# Cross-domain gate stress from divided package charge

A charged chip with two supply domains is discharged through a pin of domain A. The charge of domain B has to cross the link between the two grounds before it can leave by that pin. The voltage it produces on the link also appears across any gate whose driver sits in one domain and whose receiver sits in the other. With a peak pin current $I_p$, the stress is

$$V = V_\text{link} + R_\text{link}\, I_p\, \frac{C_B}{C_A + C_B}.$$

This page derives the formula from charge balance. It shows that $V$ is an upper bound on the gate voltage for a current pulse of one sign, and that the peak gate voltage approaches $V$ when the pulse duration grows at fixed peak current, pulse shape and circuit.

## Premises and conventions

1. **Two domains.** Each domain is one conductor, with potential $V_A$ or $V_B$ on its ground rail. Resistance inside a domain is left out. Resistance between the two rails belongs to the link.
2. **Capacitances.** $C_A$ and $C_B$ are the capacitances of the domains to an outside plane at constant potential, which is taken as zero. $C_M$ is the direct capacitance between the domains. All three are constant.
3. **Start.** Before contact both domains are at the common voltage $V_0 > 0$, and no current flows.
4. **Pin current.** From $t=0$ a current $I(t) \ge 0$ flows out of the chip through a pin of domain A. It is the total current through the pin, and its maximum is $I_p$. The waveform is taken as given, so the protection elements between rail A and the pin need no model here.
5. **Link.** The rails are joined by antiparallel ground diodes in series with a bus. The two diode directions have equal characteristics. Inductance is left out. The link current $i$ is counted positive from B to A.
6. **Gate.** The driver in A holds the signal line at $V_A$. The receiving transistor in B has its source and body at $V_B$.

For negative $V_0$ all potentials and currents change sign. By premise 5 the link responds with the same magnitudes, so the result also holds for that polarity.

## Step 1: The gate sees the difference of the rails

Define

$$u = V_B - V_A .$$

By premise 6 the gate is at $V_A$ and the source and body are at $V_B$. The voltage across the gate oxide therefore has magnitude $|u|$.

If the signal runs the other way, with the driver in B and the receiver in A, the gate is at $V_B$ and the source and body are at $V_A$. The magnitude is again $|u|$. The direction of the signal does not matter. What matters is the domain whose pin is discharged, as the next steps show.

## Step 2: The voltage of the link

Each conducting diode is described by a turn-on voltage $V_D$ and a series resistance $R_D$. With $m$ diodes in series in each direction and a bus of resistance $R_\text{bus}$, the same current $i$ passes through every element, and the voltages add:

$$u = m(V_D + R_D i) + R_\text{bus}\, i .$$

Collecting the constant and the resistive part gives

$$u = V_\text{link} + R_\text{link}\, i \qquad (i \ge 0,\ \text{conducting}),$$

$$V_\text{link} = m V_D, \qquad R_\text{link} = m R_D + R_\text{bus}.$$

For $0 \le u < V_\text{link}$ the link blocks and $i = 0$.

The remaining task is to find $i$. It is the current that crosses the boundary, which differs from the pin current because part of the charge is already in domain A.

## Step 3: Charge balance

The charges on the two domains are

$$q_A = C_A V_A + C_M (V_A - V_B), \qquad q_B = C_B V_B + C_M (V_B - V_A).$$

Domain B can lose charge through the link. Domain A receives $i$ from the link and loses $I$ through the pin. With a dot for the time derivative,

$$-\dot q_B = i, \qquad -\dot q_A = I - i .$$

Add the two equations. The terms with $C_M$ cancel, because the charges on the two sides of that capacitance are opposite:

$$I = -C_A \dot V_A - C_B \dot V_B .$$

Now insert $\dot V_A = \dot V_B - \dot u$ and solve for $\dot V_B$:

$$\dot V_B = \frac{C_A \dot u - I}{C_A + C_B}.$$

The balance of domain B reads $i = -C_B \dot V_B - C_M \dot u$. Inserting $\dot V_B$ gives

$$i = \frac{C_B}{C_A + C_B}\, I - \left( \frac{C_A C_B}{C_A + C_B} + C_M \right) \dot u .$$

With the abbreviations

$$k = \frac{C_B}{C_A + C_B}, \qquad C_e = \frac{C_A C_B}{C_A + C_B} + C_M,$$

this becomes

$$i = k I - C_e \dot u . \tag{1}$$

Equation (1) holds whether the link conducts or blocks, since the link's characteristic has not been used in it.

## Step 4: What "the same waveform" means

At the start the domains hold $C_A V_0$ and $C_B V_0$. The common voltage cancels from domain B's share of the total:

$$\frac{C_B V_0}{C_A V_0 + C_B V_0} = k .$$

Suppose that both domains deliver their charge with the same waveform. Their currents are then in the ratio of their charges at each instant, so $i = kI$ and the current supplied by domain A is $I - i = (1-k)I$. Equation (1) shows what this supposition amounts to: the term $C_e \dot u$ is dropped.

Taken literally from the start, the supposition would give $\dot u = 0$ and hence $u = 0$ throughout, which contradicts a voltage on the link. The equality of waveforms is therefore a limit. In that limit the current needed to change $u$ is small compared with $kI$, while $u$ itself remains finite. The next three steps keep the term and establish what it does.

## Step 5: The interval before the link conducts

At $t=0$ the rails are at the same potential, so $u = 0$ and the link blocks. With $i=0$, equation (1) becomes

$$C_e \dot u = k I \ge 0 .$$

The difference $u$ rises from zero and reaches $V_\text{link}$ at a time $t_1$ given by

$$k \int_0^{t_1} I(t)\, dt = C_e V_\text{link} . \tag{2}$$

Until then $u < V_\text{link}$. If the pulse carries too little charge to satisfy (2), the link stays blocked and the gate voltage stays below $V_\text{link}$.

## Step 6: The link current during conduction

From $t_1$ on, $u = V_\text{link} + R_\text{link}\, i$, and so $\dot u = R_\text{link}\, \dot i$. Equation (1) turns into

$$\tau \dot i + i = k I, \qquad \tau = R_\text{link} C_e . \tag{3}$$

The voltage $u$ is continuous, because a jump would require an infinite current into $C_e$. Hence $i(t_1) = 0$.

Multiply (3) by $e^{t/\tau}/\tau$. The left side becomes a total derivative:

$$\frac{d}{dt}\left( i\, e^{t/\tau} \right) = \frac{k}{\tau}\, I\, e^{t/\tau} .$$

Integrate from $t_1$ to $t$ and divide by $e^{t/\tau}$:

$$i(t) = \frac{k}{\tau} \int_{t_1}^{t} I(s)\, e^{-(t-s)/\tau}\, ds . \tag{4}$$

The integrand is nowhere negative, so $i \ge 0$. The link therefore remains in conduction after $t_1$, and (4) holds for all later times.

Equation (4) says that the link current is a weighted average over the past of $kI$, with weights that fade over the time $\tau$. The blocked interval contributes nothing to this average.

## Step 7: The upper bound

Replace $I(s)$ in (4) by its maximum $I_p$. The remaining integral is elementary:

$$i(t) \le \frac{k I_p}{\tau} \int_{t_1}^{t} e^{-(t-s)/\tau}\, ds = k I_p \left( 1 - e^{-(t-t_1)/\tau} \right) < k I_p .$$

Insert this into the link characteristic. Together with $u < V_\text{link}$ before $t_1$, it follows that at all times

$$0 \le u(t) < V_\text{link} + R_\text{link}\, k I_p = V .$$

No assumption about the speed or shape of the pulse was needed, apart from its single sign. The capacitance $C_M$ does not appear in the bound either. It enters $\tau$ and delays the link current, but it leaves the share $k$ unchanged.

A constant current $I_p$ shows how the bound is approached. For $t \ge t_1$ the inequality above becomes an equality, and

$$u(t) = V_\text{link} + R_\text{link}\, k I_p \left(1 - e^{-(t-t_1)/\tau}\right),$$

which tends to $V$ as $t$ grows.

## Step 8: How closely a pulse approaches the bound

Let $I$ be continuously differentiable, and let $|\dot I| \le S$. In (4), the factor $e^{-(t-s)/\tau}/\tau$ is the derivative of $e^{-(t-s)/\tau}$ with respect to $s$. Integration by parts gives

$$i(t) = k I(t) - k I(t_1)\, e^{-(t-t_1)/\tau} - k \int_{t_1}^{t} \dot I(s)\, e^{-(t-s)/\tau}\, ds .$$

The last integral has a magnitude of at most $S\tau$. Therefore

$$\left| k I(t) - i(t) \right| \le k I(t_1)\, e^{-(t-t_1)/\tau} + k S \tau . \tag{5}$$

The first term is the memory of the blocked interval. The second is the lag behind a changing current.

Now write the pulse as $I(t) = I_p f(t/T)$ with duration $T$. The shape $f$ is positive between 0 and 1, vanishes at both ends, and has its maximum 1 at $x_p$. Let $M$ be the largest value of $|f'|$, so that $S = I_p M/T$. Suppose that conduction begins before the peak, $t_1 < t_p = x_p T$. Since $I(t_1) \le I_p$, equation (5) at the peak gives

$$k I_p - i(t_p) \le k I_p \left[ \frac{M \tau}{T} + e^{-(t_p - t_1)/\tau} \right] . \tag{6}$$

Let $T$ grow at fixed $I_p$, fixed shape and fixed circuit. The first term in the bracket falls as $1/T$. For the second term, equation (2) reads

$$k I_p T \int_0^{t_1/T} f(x)\, dx = C_e V_\text{link} .$$

The right side is fixed, so the integral must tend to zero, and with it $t_1/T$. The interval $t_p - t_1$ then grows without bound, and the exponential vanishes. Both terms disappear, so $i(t_p) \to k I_p$ and $u(t_p) \to V$.

This is the limit in which the two domains discharge with the same waveform. The formula is the upper bound of Step 7, and in this limit the peak gate voltage reaches it.

## Result and consequences

For a discharge through a pin of domain A,

$$\boxed{\,V = V_\text{link} + R_\text{link}\, I_p\, \frac{C_B}{C_A + C_B}\,}$$

The premises are two domains with constant capacitances, a common starting voltage, a pin current of one sign, and a resistive link with a fixed turn-on voltage.

**The capacitance in the numerator belongs to the other domain.** Charge from A reaches the pin without crossing the boundary. At fixed $I_p$,

$$\frac{\partial V}{\partial C_B} = \frac{R_\text{link} I_p C_A}{(C_A+C_B)^2} > 0, \qquad \frac{\partial V}{\partial C_A} = -\frac{R_\text{link} I_p C_B}{(C_A+C_B)^2} < 0 .$$

The stress rises when the far domain is enlarged and falls when the discharged domain is enlarged.

**Exchanging the pin exchanges the shares.** If a pin of domain B carries the same peak current, the fraction becomes $1-k$. Writing $V^{(A)}$ and $V^{(B)}$ for the two cases, we find

$$V^{(A)} + V^{(B)} = 2 V_\text{link} + R_\text{link} I_p, \qquad V^{(A)} - V^{(B)} = R_\text{link} I_p\, \frac{C_B - C_A}{C_A + C_B} .$$

The larger stress thus belongs to a pin of the domain with the smaller capacitance.

**The link has a resistance budget.** Let the gate tolerate a voltage $V_\text{max} > V_\text{link}$. By Step 7 the gate voltage stays below $V_\text{max}$ if

$$R_\text{link} \le \frac{V_\text{max} - V_\text{link}}{k I_p} . \tag{7}$$

The turn-on voltage is subtracted first, so each further diode in series reduces the numerator and also uses up part of the permitted resistance.

**The precharge voltage acts through the current.** It cancels from $k$. It is tied to the pulse by the total charge: if the link has conducted and rail A ends at zero, rail B ends at $V_\text{link}$, because the link stops carrying current there. Then

$$\int_0^T I\, dt = C_A V_0 + C_B (V_0 - V_\text{link}) . \tag{8}$$

## Numerical illustration: phase-locked loop beside a logic core

Consider a model chip with a small phase-locked-loop (PLL) domain and a large logic core. All parameters here are assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| PLL capacitance to the outside plane | 0.5 pF |
| Core capacitance to the outside plane | 9.5 pF |
| Capacitance between the domains, $C_M$ | 1 pF |
| Diode turn-on voltage, one diode per direction | 0.8 V |
| Diode series resistance | 0.5 Ω |
| Bus resistance | 0.3 Ω |
| Peak pin current, $I_p$ | 5 A |
| Pulse duration, $T$ | 1 ns |
| Tolerated gate voltage, $V_\text{max}$ | 4 V |

The pulse is taken as $I(t) = I_p \sin^2(\pi t/T)$ for $0 \le t \le T$, and zero afterwards. Its area is $I_p T/2$, its peak lies at $T/2$, and $M = \pi$.

**Discharge through a PLL pin.** The PLL is domain A and the core is domain B. The share of the current that crosses the boundary is $k =$ 0.950. The link has a resistance of 0.800 Ω, so the resistive part of the stress is 3.80 V. Adding the turn-on voltage gives

$V =$ 4.60 V.

By equation (8), this pulse corresponds to a precharge voltage of 251 V.

**Check of the time scale.** The link's time constant is $\tau =$ 1.18 ps. For this pulse, equation (2) reads

$$\frac{k I_p T}{2}\left[x_1 - \frac{\sin 2\pi x_1}{2\pi}\right] = C_e V_\text{link}, \qquad x_1 = \frac{t_1}{T},$$

and conduction begins at $t_1 =$ 42.3 ps, before the peak. Multiplying (6) by $R_\text{link}$ shows that the gate voltage at the current peak lies below $V$ by at most 14.1 mV.

The gate voltage at the current peak, $u(t_p)$, is plotted against the pulse duration $T$ for the PLL pin, with the peak current held at 5 A and the pulse shape and circuit unchanged. It rises towards the upper bound $V$ as the pulse becomes longer. The lower limit from (6) approaches the same value from further below.

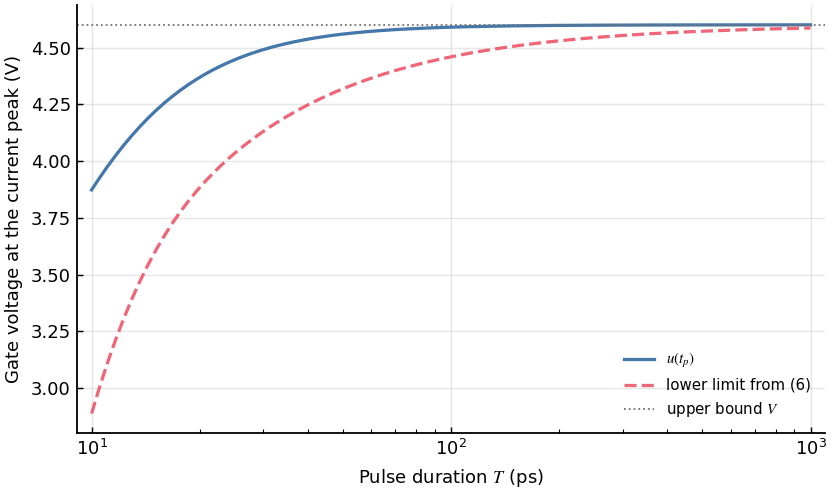

**Discharge through a core pin.** With the same pulse, the core is now domain A and the PLL is domain B. The share falls to 0.0500, and the stress is 1 V. The link and the current are unchanged. The difference comes from the amount of charge that has to cross the boundary.

**Consequence for the bus.** The core pin meets the assumed gate limit. The PLL pin exceeds it, even after the largest possible shortfall from (6) is subtracted. Equation (7) permits a link resistance of 0.674 Ω for the PLL pin. After subtracting the diode's part, the bus may have at most 0.174 Ω, compared with the assumed 0.3 Ω.